Dear colleague,

A ferroelectric film on an internal metal electrode keeps its uniform state of zero polarisation up to a definite lateral length, provided that its capacitance in that state is negative and larger in magnitude than the series capacitance. That length is set by two coefficients of the film's free energy, and no choice of series capacitor that meets this condition changes it. I derive the length below. I then find a stable two-domain state of a longer film and the voltage gain you would read from it, and I finish with numbers for a model of your stack.

I work in SI units, from four premises.

First, the film occupies $0<x<L$ and $0<z<t$, with $z$ pointing from the gate to the internal electrode. Both electrodes are ideal metals, so each is an equipotential. Below the internal electrode lies a linear dielectric of the same area, with capacitance $C_D>0$ per unit area, and below that a grounded plate that stands for the channel. The internal electrode floats and has no net charge. No charge leaks through either layer, no electric flux passes through the side faces, and nothing depends on $y$.

Second, the polarisation $P$ points along $z$ and depends on $x$ alone. The rest of the film's dielectric response is a constant background permittivity $\varepsilon=\varepsilon_0\varepsilon_b$, so that a field $\mathcal{E}$ along $z$ gives the displacement $\varepsilon\mathcal{E}+P$.

Third, the free energy per unit volume of the film, apart from the energy of the field, is
\begin{equation}
f=aP^2+bP^4+\frac{k}{2}\left(\frac{dP}{dx}\right)^2,\qquad a<0,\quad b>0,\quad k>0.
\label{eq:f}
\end{equation}
The coefficients are constants that belong to the given temperature and mechanical constraint. Please note the factors: the gradient term carries $1/2$ and the other two terms do not. The lateral edges are free, which means that no energy is attached to $x=0$ or $x=L$ and no value of $P$ is prescribed there.

Fourth, a state is stable if it is a local minimum of the thermodynamic potential that suits your circuit. I treat two circuits: one holds the total gate charge fixed, and the other holds the gate voltage $V$ fixed. Angle brackets denote the lateral mean, $\langle g\rangle=L^{-1}\int_0^L g\,dx$.

I begin with the electrostatics. A polarisation that points along $z$ and does not vary with $z$ has no divergence, so the potential inside the film obeys Laplace's equation. It is constant on each electrode and has zero normal derivative on the side faces. A potential linear in $z$ meets all these conditions, and by the uniqueness theorem it is the solution. The field is therefore the same everywhere in the film, $\mathcal{E}=V_F/t$ with $V_F$ the voltage across it, whatever the profile $P(x)$ may be.

By Gauss's law the gate carries the local charge density $\varepsilon\mathcal{E}+P(x)$, and the upper face of the internal electrode carries the opposite density. Let $Q$ be the total gate charge divided by the area. Since the internal electrode is neutral, its lower face carries $Q$ per unit area, and its potential is $V_D=Q/C_D$. Thus
\begin{equation}
Q=\varepsilon\mathcal{E}+\langle P\rangle,\qquad V=t\mathcal{E}+\frac{Q}{C_D}.
\label{eq:circuit}
\end{equation}
The polarisation enters these relations through its mean alone. If you raise $P$ on one side of the film and lower it equally on the other, charge slides sideways within each electrode, and neither the field nor any terminal quantity changes.

The free energy of the stack per unit area is the sum of the film's own energy, the field energy $t\varepsilon\mathcal{E}^2/2$ in the film, and the energy of the dielectric. With $\mathcal{E}$ taken from \eqref{eq:circuit},
\begin{equation}
U=t\langle f\rangle+\frac{t\,(Q-\langle P\rangle)^2}{2\varepsilon}+\frac{1}{2}\frac{Q^2}{C_D}.
\label{eq:U}
\end{equation}
Its derivative with respect to $Q$ at fixed $P(x)$ is $V$, as the work of charging requires. At fixed charge, $U$ is the potential to be minimised. At fixed voltage the source does work, and the potential is $U-QV$. This is a convex quadratic in $Q$, with its minimum at
\begin{equation}
Q=\frac{C_D\,(\varepsilon V+t\langle P\rangle)}{\varepsilon+tC_D}.
\end{equation}
Substituting this value gives
\begin{equation}
U-QV=t\langle f\rangle+\frac{t\langle P\rangle^2-2tC_DV\langle P\rangle-\varepsilon C_DV^2}{2(\varepsilon+tC_D)}.
\label{eq:G}
\end{equation}
Now divide \eqref{eq:U} and \eqref{eq:G} by $t$ and drop the terms that do not contain $P$. Both circuits lead to the same functional,
\begin{equation}
\Phi[P]=\langle f\rangle+\frac{\gamma}{2}\langle P\rangle^2-h\langle P\rangle,
\label{eq:Phi}
\end{equation}
in which the electrostatic stiffness $\gamma$ and the bias $h$ are
\begin{equation}
\begin{aligned}
\gamma&=\frac{1}{\varepsilon}, & h&=\gamma Q &&\text{at fixed charge},\\
\gamma&=\frac{1}{\varepsilon+tC_D}, & h&=\gamma C_DV &&\text{at fixed voltage}.
\end{aligned}
\end{equation}
In either case \eqref{eq:circuit} shows that the field in the film is $\mathcal{E}=h-\gamma\langle P\rangle$.

To find the equilibrium states, vary $P$ in \eqref{eq:Phi} and integrate the gradient term by parts. With a prime for $d/dx$,
\begin{equation}
\delta\Phi=\bigl\langle(2aP+4bP^3-kP''-\mathcal{E})\,\delta P\bigr\rangle+\frac{k}{L}\bigl[P'\,\delta P\bigr]_0^L .
\end{equation}
At a free edge $\delta P$ is arbitrary, so the bulk term and the edge terms must vanish separately:
\begin{equation}
2aP+4bP^3-kP''=\mathcal{E},\qquad P'(0)=P'(L)=0.
\label{eq:EL}
\end{equation}

For any branch of solutions, define the susceptibility $\chi=d\langle P\rangle/d\mathcal{E}$. By \eqref{eq:circuit}, $dQ=(\varepsilon+\chi)\,d\mathcal{E}$ and $dV=t\,d\mathcal{E}+dQ/C_D$. The differential capacitance of the film per unit area and the voltage gain at the internal electrode are then
\begin{equation}
C_F=\frac{dQ}{dV_F}=\frac{\varepsilon+\chi}{t},\qquad
A=\frac{dV_D}{dV}=\frac{\varepsilon+\chi}{\varepsilon+tC_D+\chi}.
\label{eq:gain}
\end{equation}

Take first a single domain, $P=P_0$. It meets the edge conditions, and \eqref{eq:EL} gives $\mathcal{E}=2aP_0+4bP_0^3$. Hence $\chi=1/[2(a+6bP_0^2)]$, which is negative in the window
\begin{equation}
|P_0|<P_i,\qquad P_i=\sqrt{\frac{|a|}{6b}}.
\label{eq:window}
\end{equation}
At its centre $\chi=-1/(2|a|)$, so that the capacitance and the gain are
\begin{equation}
C_{F0}=-\frac{1-2|a|\varepsilon}{2|a|t},\qquad
A_0=\frac{1-2|a|\varepsilon}{1-2|a|(\varepsilon+tC_D)}.
\label{eq:A0}
\end{equation}
Among uniform states the functional reduces to $(\gamma/2-|a|)P_0^2+bP_0^4-hP_0$, which has positive curvature at $P_0=0$ if $\gamma>2|a|$. At fixed charge this condition reads $2|a|\varepsilon<1$, which is the statement $C_{F0}<0$. At fixed voltage it reads
\begin{equation}
2|a|(\varepsilon+tC_D)<1,
\label{eq:match}
\end{equation}
which says that $C_{F0}<0$ and $C_D<|C_{F0}|$. I assume this matching condition from here on. It implies $\gamma>2|a|$ for both circuits, and it makes $A_0>1$. It also makes $h=(\gamma-2|a|)P_0+4bP_0^3$ a strictly increasing function of $P_0$. There is thus one uniform solution for each bias, and at zero bias it is $P_0=0$.

The matching condition has so far been tested against uniform changes of $P$. To test the state against domains, write $P=P_0+\eta(x)$, where $\eta$ is any continuous function with a square-integrable derivative and need not be small. Expand \eqref{eq:Phi} in powers of $\eta$. The linear term vanishes because $P_0$ solves \eqref{eq:EL}. Beyond the linear term, the quartic energy contributes $b(6P_0^2\eta^2+4P_0\eta^3+\eta^4)$, in which I complete the square. The change of the functional is
\begin{equation}
\Delta\Phi=-|a|\langle\eta^2\rangle+\frac{k}{2}\langle\eta'^2\rangle+\frac{\gamma}{2}\langle\eta\rangle^2
+b\bigl\langle\eta^2\bigl[(\eta+2P_0)^2+2P_0^2\bigr]\bigr\rangle .
\label{eq:dPhi}
\end{equation}
The cosines with zero slope at both edges form a complete orthogonal set on the interval, so I may write
\begin{equation}
\eta(x)=\eta_0+\sum_{n=1}^{\infty}\eta_n\cos\frac{n\pi x}{L}.
\end{equation}
Every cosine has zero mean, and so $\langle\eta\rangle=\eta_0$. An integration by parts shows that the sine coefficients of $\eta'$ are $-(n\pi/L)\eta_n$; there is no edge term, since the sines vanish at both edges. Parseval's theorem then gives
\begin{equation}
\langle\eta^2\rangle=\eta_0^2+\frac{1}{2}\sum_{n=1}^{\infty}\eta_n^2,\qquad
\langle\eta'^2\rangle=\frac{1}{2}\sum_{n=1}^{\infty}\left(\frac{n\pi}{L}\right)^2\eta_n^2 .
\end{equation}
Inserting these in \eqref{eq:dPhi}, with no term dropped, I obtain
\begin{equation}
\begin{aligned}
\Delta\Phi={}&\left(\frac{\gamma}{2}-|a|\right)\eta_0^2
+\frac{1}{2}\sum_{n=1}^{\infty}\left[\frac{k}{2}\left(\frac{n\pi}{L}\right)^2-|a|\right]\eta_n^2\\
&+b\bigl\langle\eta^2\bigl[(\eta+2P_0)^2+2P_0^2\bigr]\bigr\rangle .
\end{aligned}
\label{eq:modes}
\end{equation}

You can read the role of the internal electrode from this equation. The stiffness $\gamma$, which contains everything about the circuit, acts on the uniform component $\eta_0$ and on no other. At $P_0=0$ each nonuniform component must be held, to second order, by the gradient energy alone. The weakest is $n=1$, the half wave that raises $P$ on one side and lowers it on the other. Its coefficient vanishes when $(k/2)(\pi/L)^2=|a|$, that is, at the length
\begin{equation}
\boxed{\,L_c=\pi\sqrt{\frac{k}{2|a|}}\,}
\label{eq:Lc}
\end{equation}
In terms of $L_c$, the square bracket in the sum of \eqref{eq:modes} equals $|a|(n^2L_c^2/L^2-1)$.

Suppose that $L\le L_c$. Then none of the terms in \eqref{eq:modes} is negative, and the last is positive for every $\eta$ that is not identically zero. The uniform state is therefore the unique global minimum, for disturbances of any size and at every bias. Since $P_0$ is a single-valued function of $h$, a sweep through equilibrium states follows the whole negative-capacitance window in a single domain and without hysteresis. At $L=L_c$ and zero bias the half wave has no restoring term of second order, and the quartic term holds it.

Suppose instead that $L>L_c$. Take $P_0=0$ and $\eta=\eta_1\cos(\pi x/L)$. The mean of the fourth power of the cosine is $3/8$, so
\begin{equation}
\Delta\Phi=-\frac{|a|}{2}\left(1-\frac{L_c^2}{L^2}\right)\eta_1^2+\frac{3b}{8}\,\eta_1^4 .
\label{eq:half}
\end{equation}
This is negative for small nonzero $\eta_1$, and the state $P=0$ is unstable. The disturbance has zero mean, so by \eqref{eq:circuit} it changes neither the total charge nor the gate voltage. Holding either of them fixed cannot prevent it. This completes the proof that, under the matching condition, $P=0$ is stable if $L\le L_c$ and unstable if $L>L_c$. The limit contains neither $t$, $\varepsilon$, $C_D$ nor $b$.

At nonzero bias the last term of \eqref{eq:modes} adds $6bP_0^2\langle\eta^2\rangle$ in second order. The coefficient of $\eta_1^2/2$ becomes $6bP_0^2-|a|(1-L_c^2/L^2)$, and a film with $L>L_c$ is unstable against the half wave for
\begin{equation}
|P_0|<P_*,\qquad P_*=P_i\sqrt{1-\frac{L_c^2}{L^2}}.
\label{eq:Pstar}
\end{equation}
The unstable interval thus opens at the centre of the window \eqref{eq:window} and tends to fill it as $L$ grows.

The argument extends to a rectangular film of sides $L$ and $W$, with four free edges, if $P$ may also vary with $y$ and the gradient energy is $(k/2)|\nabla P|^2$. The polarisation still has no divergence, so \eqref{eq:Phi} holds with the mean taken over the area. The modes are $\cos(n\pi x/L)\cos(l\pi y/W)$, with squared wave number $\pi^2(n^2/L^2+l^2/W^2)$, and each has zero mean unless $n=l=0$. The smallest nonzero wave number is $\pi/\max(L,W)$. For such a film you must therefore compare the longer side with $L_c$.

I return to one lateral dimension and ask what you would measure at zero bias when $L>L_c$. I look for a solution of \eqref{eq:EL} that is odd about the centre of the film. It has $\langle P\rangle=0$, so that $\mathcal{E}=0$ at $h=0$, and it must satisfy $kP''=-2|a|P+4bP^3$. Try
\begin{equation}
P=P_m\,s(u),\qquad s=\operatorname{sn}(u\,|\,m),\qquad u=\kappa\left(x-\frac{L}{2}\right),
\end{equation}
where sn is the Jacobi elliptic function of parameter $m$, the square of the modulus, with $0<m<1$. It obeys
\begin{equation}
\left(\frac{ds}{du}\right)^2=(1-s^2)(1-ms^2),\qquad
\frac{d^2s}{du^2}=-(1+m)s+2ms^3 .
\label{eq:sn}
\end{equation}
Comparing the terms in $s$ and in $s^3$ gives $k\kappa^2(1+m)=2|a|$ and $2mk\kappa^2=4bP_m^2$, or
\begin{equation}
\kappa^2=\frac{2|a|}{k(1+m)},\qquad P_m^2=\frac{|a|}{b}\,\frac{m}{1+m}.
\label{eq:Pm}
\end{equation}
Let $K$ and $E$ be the complete elliptic integrals of the first and second kinds, of parameter $m$. The slope of $s$ first vanishes at $u=\pm K$, where $s=\pm1$. A state with one wall and free edges therefore has $K=\kappa L/2$, which by \eqref{eq:Lc} and \eqref{eq:Pm} is
\begin{equation}
\frac{L}{L_c}=\frac{2}{\pi}\,K\sqrt{1+m}.
\label{eq:Lm}
\end{equation}
The right side rises monotonically from $1$ at $m=0$ and diverges as $m\to1$. There is thus one value of $m$ for each $L>L_c$ and none for a shorter film. The state consists of two opposite domains with edge polarisations $\pm P_m$, and its mirror image has the same energy. Its amplitude grows continuously from zero at $L_c$, so the nonlinear equation gives the same limit as the expansion in modes.

To get the susceptibility of this state, let a small field $\delta\mathcal{E}$ change the profile by $w(x)\,\delta\mathcal{E}$. Linearising \eqref{eq:EL} gives $Hw=1$, with $w'=0$ at both edges, where
\begin{equation}
H=-k\frac{d^2}{dx^2}+2(a+6bP^2)
=k\kappa^2\left[-\frac{d^2}{du^2}+6ms^2-(1+m)\right].
\end{equation}
From \eqref{eq:sn}, $d^2(s^2)/du^2=2-4(1+m)s^2+6ms^4$. The operator in square brackets therefore turns $s^2$ into $3(1+m)s^2-2$, and it turns the constant $1$ into $6ms^2-(1+m)$. Acting on the combination $1+m-2ms^2$, it gives the constant $4m-(1+m)^2=-(1-m)^2$. With $k\kappa^2$ from \eqref{eq:Pm},
\begin{equation}
w=-\frac{(1+m)(1+m-2ms^2)}{2|a|(1-m)^2}.
\label{eq:w}
\end{equation}
This has zero slope at the edges because $s$ has. The substitution $s=\sin\theta$ shows that $\int_0^K(1-ms^2)\,du=E$, so $m\langle s^2\rangle=1-E/K$. The mean of $w$ is the susceptibility:
\begin{equation}
\chi=-\frac{1}{2|a|\,r},\qquad
r=\frac{(1-m)^2}{(1+m)\,(2E/K-1+m)}.
\label{eq:r}
\end{equation}
Since $s^2\le1$, the factor $1+m-2ms^2$ in \eqref{eq:w} is at least $1-m$, and hence
\begin{equation}
0<r\le\frac{1-m}{1+m}<1 .
\label{eq:bound}
\end{equation}
The factor $r$ tends to $1$ as $L$ falls to $L_c$, and by this bound it tends to zero as $L$ grows without limit.

It remains to show that the two-domain state is stable. The second-order change of $\Phi$ about it is $\frac{1}{2}\langle\eta H\eta\rangle+\frac{1}{2}\gamma\langle\eta\rangle^2$. Differentiation with the help of \eqref{eq:sn} shows that $\psi=s\sqrt{1-ms^2}$ has zero slope at the edges and satisfies $H\psi=3mk\kappa^2\psi$. It has one zero in the film, so by Sturm's oscillation theorem it belongs to the second-lowest eigenvalue of $H$, and that eigenvalue is positive. The lowest is negative, because $\langle wHw\rangle=\chi<0$. Thus $H$ has one negative eigenvalue and no zero eigenvalue, which also makes the solution \eqref{eq:w} unique.

Split any disturbance as $\eta=(\langle\eta\rangle/\chi)\,w+\xi$, so that $\langle\xi\rangle=0$. The cross term vanishes, since $\langle\xi Hw\rangle=\langle\xi\rangle=0$. Moreover $\langle\xi H\xi\rangle>0$ for nonzero $\xi$. Otherwise the quadratic form of $H$ would be nonpositive on the whole plane spanned by $w$ and $\xi$, and that would require two nonpositive eigenvalues. The second-order change is therefore
\begin{equation}
\frac{1}{2}\langle\xi H\xi\rangle+\frac{1}{2}\bigl(\gamma-2|a|r\bigr)\langle\eta\rangle^2>0
\end{equation}
for every nonzero $\eta$, because $r<1$ and $\gamma>2|a|$. The two-domain state is a local minimum in both circuits.

Its gain at zero bias follows from \eqref{eq:gain} and \eqref{eq:r}:
\begin{equation}
A=\frac{1-2|a|r\varepsilon}{1-2|a|r(\varepsilon+tC_D)}
=1+\frac{2|a|r\,tC_D}{1-2|a|r(\varepsilon+tC_D)}.
\label{eq:A}
\end{equation}
The last fraction increases with $r$, so $1<A<A_0$, and $A\to1$ for a long film. The capacitance of the two-domain film is still negative, but its magnitude grows without bound with $L$, and the film then contributes no gain. For your measurement this means that a gain above unity does not by itself prove a single domain. Within the four premises and the matching condition, the mark of the limit is a zero-bias gain that equals $A_0$, independent of length, up to $L_c$ and is smaller beyond it.

For the numerical illustration I take a model of your lead titanate film on its strontium ruthenate internal electrode. The film is represented by \eqref{eq:f} and the electrode by an ideal metal. All parameters are assumed round values, so the results belong to the model and are not properties of those two materials. I assume $|a|=10^{8}$~V\,m/C, $b=2 \times 10^{8}$~V\,m$^5$/C$^3$, $k=5 \times 10^{-10}$~V\,m$^3$/C and $\varepsilon_b=10$, together with a thickness $t=20$~nm and a series capacitance $C_D=0.1$~F/m$^2$.

These values give $2|a|(\varepsilon+tC_D)=0.418$, so the matching condition \eqref{eq:match} holds. By \eqref{eq:A0} the single domain has $C_{F0}=-0.246$~F/m$^2$ and $A_0=1.687$. By \eqref{eq:window} its negative-capacitance window extends to $P_i=0.289$~C/m$^2$. The lateral limit \eqref{eq:Lc} is
\begin{equation}
L_c=4.97\ \text{nm}.
\end{equation}
The table compares one film below this limit with three above it. For the latter I solve \eqref{eq:Lm} for $m$ and then use \eqref{eq:Pm}, \eqref{eq:r} and \eqref{eq:A}.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$L$ (nm) & $L/L_c$ & domains & $m$ & $P_m$ (C/m$^2$) & $r$ & $A$\\
\hline
$4$ & $0.805$ & one & -- & 0 & 1 & $1.687$\\
$6$ & $1.21$ & two & $0.259$ & $0.321$ & $0.440$ & $1.216$\\
$8$ & $1.61$ & two & $0.629$ & $0.439$ & $0.0916$ & $1.038$\\
$10$ & $2.01$ & two & $0.832$ & $0.477$ & $0.0188$ & $1.008$\\
\hline
\end{tabular}
\end{center}

At $L=6$~nm the uniform state is already unstable for $|P_0|<0.162$~C/m$^2$, by \eqref{eq:Pstar}, and the two-domain state keeps $31$ per cent of the single-domain excess gain $A_0-1$. At $L=10$~nm it keeps $1.1$ per cent. The matching condition \eqref{eq:match} does not contain $L$ and holds for all four films, yet to obtain the full gain $A_0$ at zero bias from this model stack you must pattern the film and its internal electrode to a length of no more than $4.97$~nm.

How quickly do you lose the gain if the film is longer than this? The figure shows the zero-bias gain against $L$ for the same model stack, with $t=20$~nm and $C_D=0.1$~F/m$^2$ held fixed and the four films of the table marked. The gain stays at $A_0=1.687$ up to $L_c$; beyond it the two-domain gain \eqref{eq:A} falls without a jump but steeply, and is already down to $1.038$ at $L=8$~nm on its way to unity.

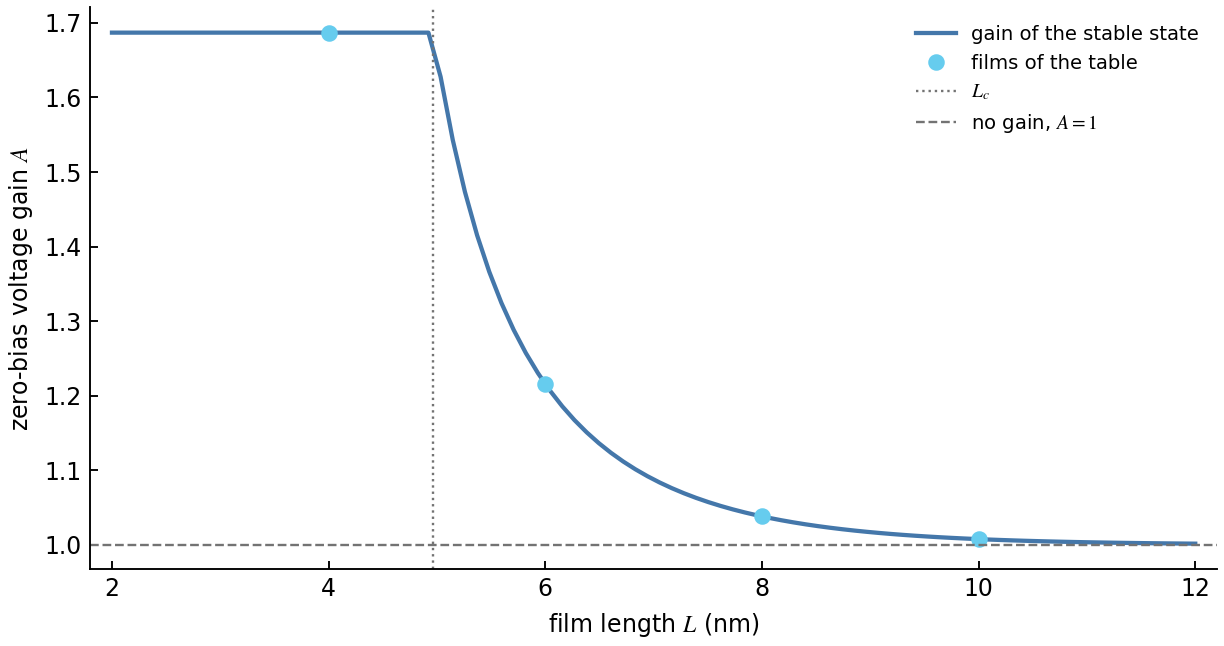

